# Tilt and depth of leaning trenches from an X-ray rocking curve

## Problem

Parallel trenches of pitch $p$, constant horizontal width $w$ and depth $h$ are etched into silicon. Their straight walls lean by an angle $\tau$ from the surface normal. An X-ray beam passes through the wafer, which is turned about the trench direction.

1. Derive the intensity of diffraction order $n\neq0$ as a function of the angle $\omega$ between beam and surface normal.
2. Find the centre and the full width at half maximum of this rocking curve.
3. Find how the finite wavelength displaces the centre, and how the displacement is removed.
4. Evaluate the results for trenches 3000 nm deep at 400 nm pitch.

## Premises and conventions

- The $x$ axis lies along the periodicity, $y$ along the trenches, and $z$ along the surface normal, pointing into the silicon. The depth $h$ is measured along $z$.
- The trench centre at depth $z$ lies at $x=z\tan\tau$. The beam direction is $\mathbf u=(\sin\omega,0,\cos\omega)$. Both angles are thus positive towards $+x$, and both lie between $-90^\circ$ and $90^\circ$.
- Scattering is elastic and single. Refraction and absorption are left out, and the scattering strength of one electron is constant over the curve.
- The wave vector has magnitude $k=2\pi/\lambda$. The transfer is $\mathbf q=\mathbf k_{\rm out}-k\mathbf u$ with $q_y=0$, and amplitudes carry the phase $e^{-i\mathbf q\cdot\mathbf r}$.
- The beam illuminates $N$ whole periods at each depth. The intensity is read at the peak of the order and divided by $N^2$.
- $\operatorname{sinc}X=\sin X/X$, with $\operatorname{sinc}0=1$.

## Solution 1: the rocking curve

**Lateral order.** Neighbouring trenches are displaced by $p$ along $x$, so the array multiplies the amplitude of one trench by

$$\sum_{m=0}^{N-1}e^{-iq_xmp}.$$

All terms equal 1 when

$$q_x=G=\frac{2\pi n}{p}.$$

This is order $n$, and the sum there is $N$. Laterally uniform silicon contributes the factor $\int_0^{Np}e^{-iGx}\,dx=0$ for $n\neq0$. What remains is the scattering of the missing silicon in the trenches.

**One trench.** Let $\rho$ be the electron density of the silicon. Per unit length along $y$, the missing material has the amplitude

$$A=-\rho\int_0^h dz\,e^{-iq_zz}\int_{z\tan\tau-w/2}^{z\tan\tau+w/2}dx\,e^{-iGx}.$$

The inner integral is

$$e^{-iGz\tan\tau}\,\frac{2\sin(Gw/2)}{G}.$$

The lean therefore enters as a phase that grows linearly with depth. With $\beta=q_z+G\tan\tau$,

$$\int_0^h e^{-i\beta z}dz=\frac{1-e^{-i\beta h}}{i\beta}=h\,e^{-i\beta h/2}\operatorname{sinc}\frac{\beta h}{2},$$

and so

$$|A|^2=\rho^2\left[\frac{2\sin(Gw/2)}{G}\right]^2h^2\operatorname{sinc}^2\frac{\beta h}{2}.$$

The bracket does not depend on $\omega$. It is nonzero if $nw/p$ is not an integer, which is assumed from here on. Division by the maximum removes $\rho$ and $w$:

$$R_n=\operatorname{sinc}^2\frac{\beta h}{2}.$$

**From $q_z$ to the wafer angle.** Elastic scattering requires $|k\mathbf u+\mathbf q|^2=k^2$, hence $2k\,\mathbf u\cdot\mathbf q+q^2=0$. Written in components,

$$G\sin\omega+q_z\cos\omega=-\frac{q^2}{2k},\qquad q_z=-G\tan\omega-\frac{q^2}{2k\cos\omega}.$$

Insertion into $\beta$ gives

$$-\frac{\beta h}{2}=\frac{\pi nh}{p}(\tan\omega-\tan\tau)+\frac{hq^2}{4k\cos\omega}.$$

The small-angle premise is that the last term is much smaller than 1. Dropping it, and using that sinc is even, gives

$$\boxed{R_n(\omega)=\operatorname{sinc}^2\!\left[\frac{\pi nh}{p}\,(\tan\omega-\tan\tau)\right]}$$

For holes with the same cross-section $C$ at every depth, the lateral factor becomes $\int_C e^{-iGx}dx\,dy$ when $q_y=0$. The depth integral is unchanged, so the boxed curve holds for them too wherever this factor is nonzero.

## Solution 2: centre and width

The maximum $R_n=1$ requires a zero argument, so $\tan\omega=\tan\tau$ and $\omega=\tau$. The curve is centred where the beam runs parallel to the walls.

For the half-maximum, consider

$$\frac{d}{dX}\frac{\sin X}{X}=\frac{X\cos X-\sin X}{X^2}.$$

The numerator vanishes at $X=0$ and has the derivative $-X\sin X$, which is negative for $0<X<\pi$. Hence sinc falls steadily from 1 to 0 on this interval, and $\operatorname{sinc}^2X=1/2$ has one root $X_{1/2}$ there. For $X\ge\pi$, $\operatorname{sinc}^2X\le1/\pi^2<1/2$, so no side maximum reaches half height. Numerically, $X_{1/2}=$ 1.3916.

The half-maximum points satisfy

$$\tan\omega_\pm=\tan\tau\pm\frac{X_{1/2}\,p}{\pi|n|h}.$$

Their separation is

$$\boxed{\Delta(\tan\omega)=\frac{2X_{1/2}}{\pi}\,\frac{p}{|n|h}},\qquad \frac{2X_{1/2}}{\pi}=\text{ }$$ 0.886.

The width in $\tan\omega$ does not contain $\tau$. The centre therefore gives the tilt, and the width gives the depth when $p$ and $n$ are known.

## Solution 3: displacement of the centre

Now keep the term in $q^2$. The maximum still lies at $\beta=0$, so $q_z=-G\tan\tau$ and $q^2=G^2/\cos^2\tau$. The elastic condition becomes

$$G(\sin\omega-\tan\tau\cos\omega)=\frac{G\sin(\omega-\tau)}{\cos\tau}=-\frac{G^2}{2k\cos^2\tau}.$$

With $G/(2k)=n\lambda/(2p)$, the centre $\omega_n$ of order $n$ obeys

$$\sin(\omega_n-\tau)=-\frac{n\lambda}{2p\cos\tau}.$$

For $|n|\lambda<2p\cos\tau$ and on the branch $|\omega_n-\tau|<90^\circ$, orders $+n$ and $-n$ are displaced by equal and opposite angles. Therefore

$$\boxed{\tau=\frac{\omega_{+n}+\omega_{-n}}{2}}$$

This mean is free of the small-angle premise.

## Solution 4: numerical illustration

**Data.** The silicon trenches have $h=$ 3000 nm, $p=$ 400 nm and $w=$ 160 nm. The photon energy is $E=$ 17000 eV. The made-up readings for orders $+$3 and $-$3 are centres at $\omega_{+n}=$ 0.234° and $\omega_{-n}=$ 0.266°.

**Tilt.** The mean of the two centres is $\tau=$ 0.250°. The trench bottom is displaced sideways from the opening by $h\tan\tau=$ 13.1 nm.

**Consistency of the centres.** The wavelength is $\lambda=2\pi\hbar c/E=$ 0.07293 nm. The predicted separation of the centres is

$$\omega_{-n}-\omega_{+n}=2\arcsin\frac{|n|\lambda}{2p\cos\tau},$$

which is 0.0313°. The readings give 0.032°, in agreement within their last digit. Taking $\omega_{+n}$ alone as the tilt would make the displacement of the trench bottom too small by 0.84 nm.

**Width.** The boxed formula gives $\Delta(\tan\omega)=$ 0.0394. In angle, the full width is

$$\Delta\omega=\arctan\!\left(\tan\tau+\tfrac12\Delta(\tan\omega)\right)-\arctan\!\left(\tan\tau-\tfrac12\Delta(\tan\omega)\right),$$

which is 2.26°.

How does the rocking curve reveal the depth of the trenches? The boxed $R_n(\omega)$ is plotted for order 3 with $p=$ 400 nm and $\tau=$ 0.250° held fixed, at the depth $h=$ 3000 nm and at half and twice this depth. All three curves are centred at $\omega=\tau$, and the deeper the trenches, the narrower the curve at half maximum.

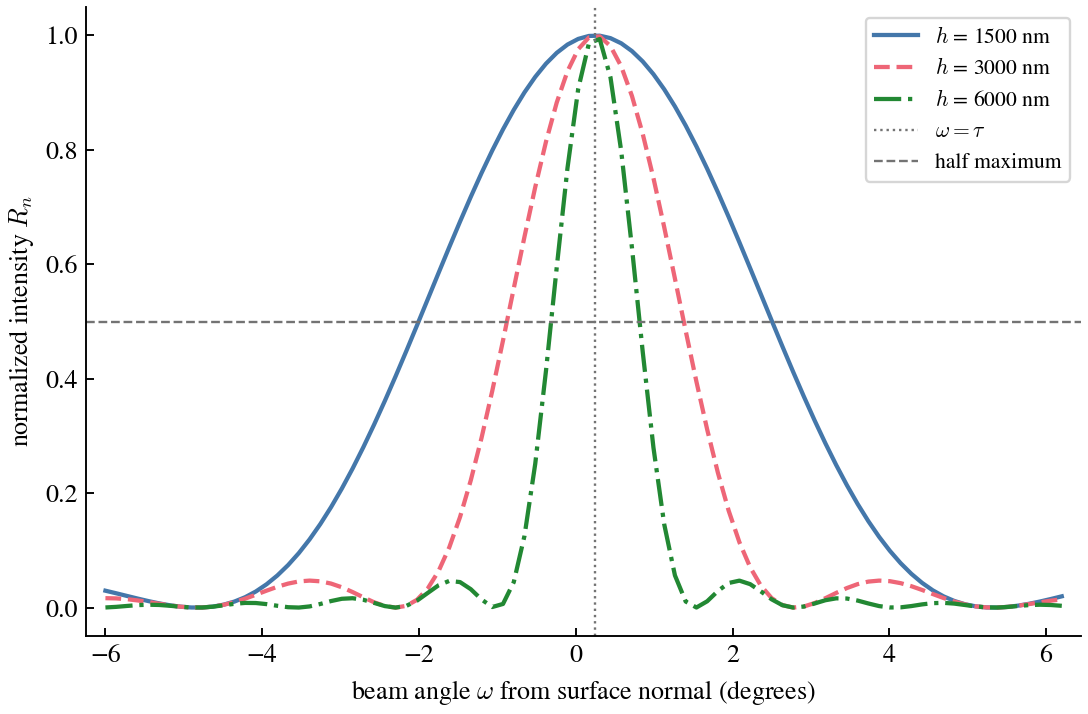

**Check of the small-angle premise.** At the centre of order $+$3, the dropped term $hq^2/(4k\cos\omega)$ equals 0.019, against $X_{1/2}=$ 1.39. Solving the elastic condition with this term kept gives a full width in $\tan\omega$ of 0.0394, which agrees with the boxed formula to within one part in ten thousand.

**Answer:** the trenches lean by 0.250°, and the rocking curve of order 3 has a full width at half maximum of 2.26°.